Dear colleague,

The transport-limited flux to an infinite spinning disc in laminar flow is the same at every radius, and for large Schmidt number it tends to

J = K D^(2/3) ν^(−1/6) ω^(1/2) C_g, with K = 0.620.

Here D is the diffusivity of the precursor, ν the kinematic viscosity of the gas, ω the angular speed in radians per second and C_g the number density of precursor far from the disc. The Schmidt number is Sc = ν/D. The derivation also gives the flux at finite Sc, which your mixture of SiH2Cl2 in H2 needs.

1. PREMISES AND CONVENTIONS

The disc is an infinite plane at z = 0, turning about the z axis. The gas fills z > 0 and far away it neither swirls nor moves radially. The flow is steady, laminar and axisymmetric. Gas and disc share one temperature, and density, ν and D are constants. Buoyancy and thermal diffusion are left out.

The precursor is dilute: it does not alter the flow, and its consumption causes no net gas velocity through the surface. It does not react in the gas. Each precursor molecule that reaches the disc is consumed, so its density there is C = 0. That last condition is what "transport-limited" means below. I count J as positive towards the disc.

2. THE FLOW LOSES ITS RADIUS

Let u, v and w be the radial, azimuthal and axial velocities, ρ the density and p the pressure. Write ∇² for the axisymmetric Laplacian, (1/r)∂_r(r∂_r) + ∂_z². Conservation of mass and momentum reads

(1/r)∂_r(ru) + ∂_z w = 0
u∂_r u + w∂_z u − v²/r = −(1/ρ)∂_r p + ν(∇²u − u/r²)
u∂_r v + w∂_z v + uv/r = ν(∇²v − v/r²)
u∂_r w + w∂_z w = −(1/ρ)∂_z p + ν∇²w.

Measure height by ζ = z√(ω/ν) and try

u = rωF(ζ), v = rωG(ζ), w = √(νω) H(ζ), p = p∞ + ρνωP(ζ).

A prime means d/dζ. The mass equation becomes 2F + H' = 0, because (1/r)∂_r(r²ωF) = 2ωF and ∂_z w = ωH'.

In the radial equation, the radial part of the viscous term vanishes: (1/r)∂_r(r∂_r r) − r/r² = 1/r − 1/r = 0. The pressure does not depend on r. Each remaining term carries the factor rω², which cancels. The azimuthal equation behaves in the same way. Hence

2F + H' = 0                  (1)
F'' = F² − G² + HF'          (2)
G'' = 2FG + HG'              (3)

The axial equation becomes HH' = −P' + H'', so P = H' − H²/2 + constant. It fixes the pressure and puts no further condition on the velocity.

The gas sticks to the disc and does not cross it, so F(0) = 0, G(0) = 1 and H(0) = 0. Far away, F and G tend to zero. I take the solution with radial outflow at every height, F > 0 for ζ > 0. By (1), −H then rises with ζ from zero to a limit that I call c: the disc draws gas in from above at the speed c√(νω). At every height the axial velocity has no dependence on r; section 3 uses this.

3. THE FLUX AT ANY SCHMIDT NUMBER

The steady precursor balance is u∂_r C + w∂_z C = D∇²C. The boundary values, zero at the disc and C_g far away, do not contain r. Look therefore for C = C_g Θ(ζ). The radial derivatives vanish, and division by ωC_g gives

HΘ' = (D/ν)Θ'', that is, Θ'' = Sc HΘ'.

This is a first-order equation for Θ'. Its solution is

Θ'(ζ) = Θ'(0) exp[Sc M(ζ)], M(ζ) = ∫₀^ζ H(t) dt.

Since Θ rises from 0 to 1, integration over all heights gives 1 = Θ'(0) I(Sc), where

I(Sc) = ∫₀^∞ exp[Sc M(ζ)] dζ.          (4)

At the disc the axial velocity is zero, so diffusion carries the whole flux:

J = D ∂C/∂z at z = 0 = D C_g √(ω/ν) / I(Sc).          (5)

No r appears in (5). The flux is uniform at every Schmidt number, under the premises of section 1. It also grows as √ω at every Schmidt number, because I depends on Sc alone.

4. THE LIMIT OF LARGE SCHMIDT NUMBER

Let a = F'(0). Equation (1) gives H'(0) = −2F(0) = 0 and H''(0) = −2a. With H(0) = 0, Taylor's theorem yields

H = −aζ² + O(ζ³), M = −aζ³/3 + O(ζ⁴).

Put ζ = q Sc^(−1/3) in (4):

Sc^(1/3) I(Sc) = ∫₀^∞ exp[Sc M(q Sc^(−1/3))] dq.

For fixed q, the exponent tends to −aq³/3 as Sc grows. To take the limit inside the integral, I need one integrable bound for all Sc ≥ 1.

The ratio of −M(ζ) to the smaller of ζ and ζ³ is continuous and positive for ζ > 0. It tends to a/3 at the disc and to c far away. With a and c positive, as section 5 finds, the ratio has a positive lower bound b. Where ζ ≤ 1, the exponent is at most −bq³. Where ζ > 1, it is at most −b Sc ζ = −b Sc^(2/3) q, hence at most −bq. The integrand therefore never exceeds exp(−bq³) + exp(−bq), which is integrable. Dominated convergence then permits the limit:

Sc^(1/3) I(Sc) → ∫₀^∞ exp(−aq³/3) dq.

Substitute τ = aq³/3, so that q = (3τ/a)^(1/3) and dq = (1/3)(3/a)^(1/3) τ^(−2/3) dτ. The integral is (3/a)^(1/3) Γ(1/3)/3 = (3/a)^(1/3) Γ(4/3). Hence I(Sc) approaches Γ(4/3)(3/a)^(1/3) Sc^(−1/3), and (5) becomes

J → K D √(ω/ν) (ν/D)^(1/3) C_g = K D^(2/3) ν^(−1/6) ω^(1/2) C_g,          (6)
K = (a/3)^(1/3) / Γ(4/3).

What remains is the number a, the slope of the radial velocity at the disc.

5. THE SLOPE a FROM THE FLOW EQUATIONS

Far from the disc, H is close to −c, and F and G decay as exp(−cζ). Use x = exp(−cζ) as the variable, with x = 1 at the disc and x = 0 far away, and set

F = c²f(x), G = c²g(x), H = −c[1 − h(x)].

Let E = x d/dx. Then d/dζ = −cE, and (1) to (3) become

2f = Eh
E²f − Ef = f² − g² − hEf
E²g − Eg = 2fg − hEg.

Expand f, g and h in powers of x, starting at the first power, with coefficients f_n, g_n and h_n. Since Exⁿ = nxⁿ, the first equation gives f_n = nh_n/2. Now compare the coefficients of xⁿ in the other two. All sums run over positive k and m with k + m = n.

In the azimuthal equation the right side is Σ(2f_k − mh_k)g_m. With 2f_k = kh_k this gives

n(n−1) g_n = Σ (k − m) h_k g_m.          (7)

In the radial equation the right side is Σ[f_k f_m − g_k g_m − m h_k f_m]. Insert f_k = kh_k/2 and f_m = mh_m/2. The factor of h_k h_m is km/4 − m²/2. Averaging over the exchange of k and m turns it into (km − k² − m²)/4. The left side is n(n−1)f_n = n²(n−1)h_n/2, so

n²(n−1) h_n = Σ [½(km − k² − m²) h_k h_m − 2g_k g_m].          (8)

For n = 1 both sides vanish, which leaves h₁ and g₁ free. All later coefficients follow from them.

The recurrences are homogeneous, so one of the free numbers is a scale. Write h_n = λⁿA_n and g_n = λⁿB_n, with A₁ = 1 and B₁ = s. The A_n and B_n obey (7) and (8) and depend on s alone. The series now run in powers of X = λx, and the disc lies at X = λ.

Three conditions hold at the disc. F = 0 requires f = 0, H = 0 requires h = 1, and G = 1 requires c²g = 1. The first two determine λ and s. The third then gives c = g^(−1/2).

For the numbers I use the first 12 coefficients. I expand them to first order in σ = s − 0.65, about the trial value 0.65. I also rearrange the series in powers of y = X/(X + 12), by means of

Xⁿ = 12ⁿ Σ_{m≥n} C(m−1, n−1) yᵐ,

where C(m−1, n−1) is a binomial coefficient, and stop at y¹². This is the binomial series of [12y/(1−y)]ⁿ.

To first order in σ, write f = f⁰ + σf¹ and h = h⁰ + σh¹. The conditions f = 0 and h = 1 combine, after elimination of σ, into

f⁰h¹ − f¹(h⁰ − 1) = 0,

one equation for the position of the disc. Its root gives λ = 2.36. The shift is then σ = (1 − h⁰)/h¹ = −6.0 × 10⁻⁵, and the third condition gives c = 0.884.

Differentiating F = c²f gives the slope:

a = −c³ Ef at the disc = 0.510.

An integral of (2) checks this value. Integrate (2) from the disc to infinity. The left side is −a. On the right, integration by parts gives ∫HF' dζ = −∫H'F dζ = 2∫F² dζ, since HF vanishes at both ends. Therefore

a = ∫₀^∞ (G² − 3F²) dζ.

The same series, put into this integral, gives 0.510. With a = 0.510, the coefficient in (6) is K = 0.620.

The series also supplies M for (4). Integrating H = −c(1 − h) from the disc upwards, with dζ = −dx/(cx), gives

M = ln x + Σ h_n(1 − xⁿ)/n.

Changing the variable in (4) from ζ to x then yields

I(Sc) = (1/c) ∫₀¹ exp(Sc M) dx/x.          (9)

This integral needs no assumption about the size of Sc.

6. WHAT PRESSURE DOES

Add two premises: the dynamic viscosity does not depend on pressure, and D varies as 1/p. For an ideal gas at fixed temperature, ν also varies as 1/p, so Sc and I(Sc) stay fixed. At fixed mole fraction, C_g varies as p. In (5), the product D√(ω/ν)C_g then varies as p^(−1) p^(1/2) p = p^(1/2). Under these premises, pressure and rotation speed enter the flux through the same square root. Doubling either one multiplies J by √2.

7. ILLUSTRATION: SiH2Cl2 IN H2

Take H2 with a SiH2Cl2 mole fraction of 0.0001, at 1000 °C and 100 Torr, above a disc turning at 1000 revolutions per minute. The whole gas is at the disc temperature, as section 1 requires. I use three assumed parameters, so the results belong to this model:

– dynamic viscosity of the gas, assumed: 2.4 × 10⁻⁵ kg m⁻¹ s⁻¹
– diffusivity of SiH2Cl2 in the gas, assumed: 40 cm² s⁻¹
– silicon atoms per volume of film, assumed: 5 × 10²² cm⁻³

The dilute gas is given the molecular mass of H2, 2.016 amu. The ideal-gas law supplies the density and

C_g = 0.0001 × p/(k_B T) = 7.58 × 10¹³ cm⁻³.

Dividing the viscosity by the density gives ν = 94.5 cm² s⁻¹. The angular speed is ω = 105 s⁻¹, and the Schmidt number is Sc = 2.36.

The large-Sc formula (6) would give

J = 2.64 × 10¹⁵ cm⁻² s⁻¹.

At this Schmidt number the integral (9) is I = 1.63, and the flux (5) is

J = 1.95 × 10¹⁵ cm⁻² s⁻¹.

Formula (6) is thus too high by a factor of 1.35, and (5) is the one to use for this gas. If each captured SiH2Cl2 molecule leaves its one silicon atom in the film and none is etched away, the growth rate is J divided by the atomic density of the film: 0.391 nm s⁻¹, at every radius of the model disc.

The plot below shows the integrand of (4) against the scaled height q = ζ Sc^(1/3), for this gas with Sc = 2.36, for Sc = 100, and in the limit exp(−aq³/3) that leads to (6). The area under each curve is Sc^(1/3) I(Sc). For this gas the curve lies well above the limit, so (6) takes too small an integral and gives too large a flux; at the higher Schmidt number the gap is much narrower.

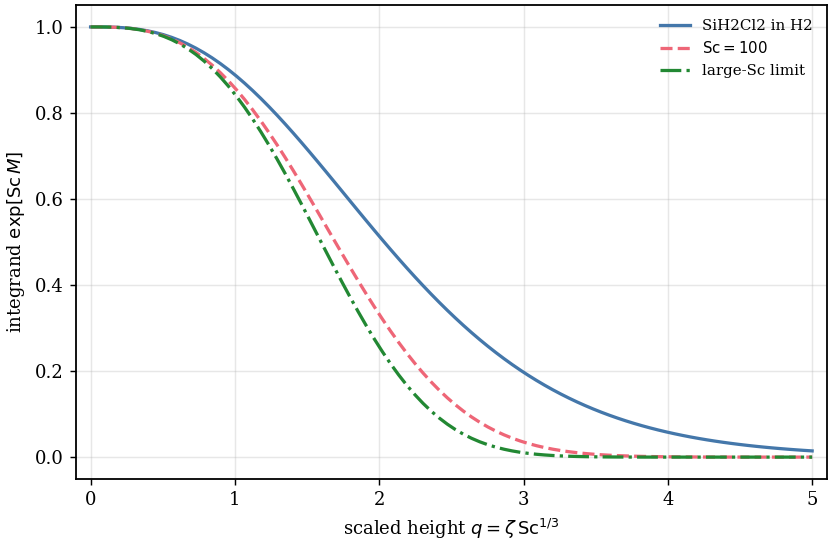

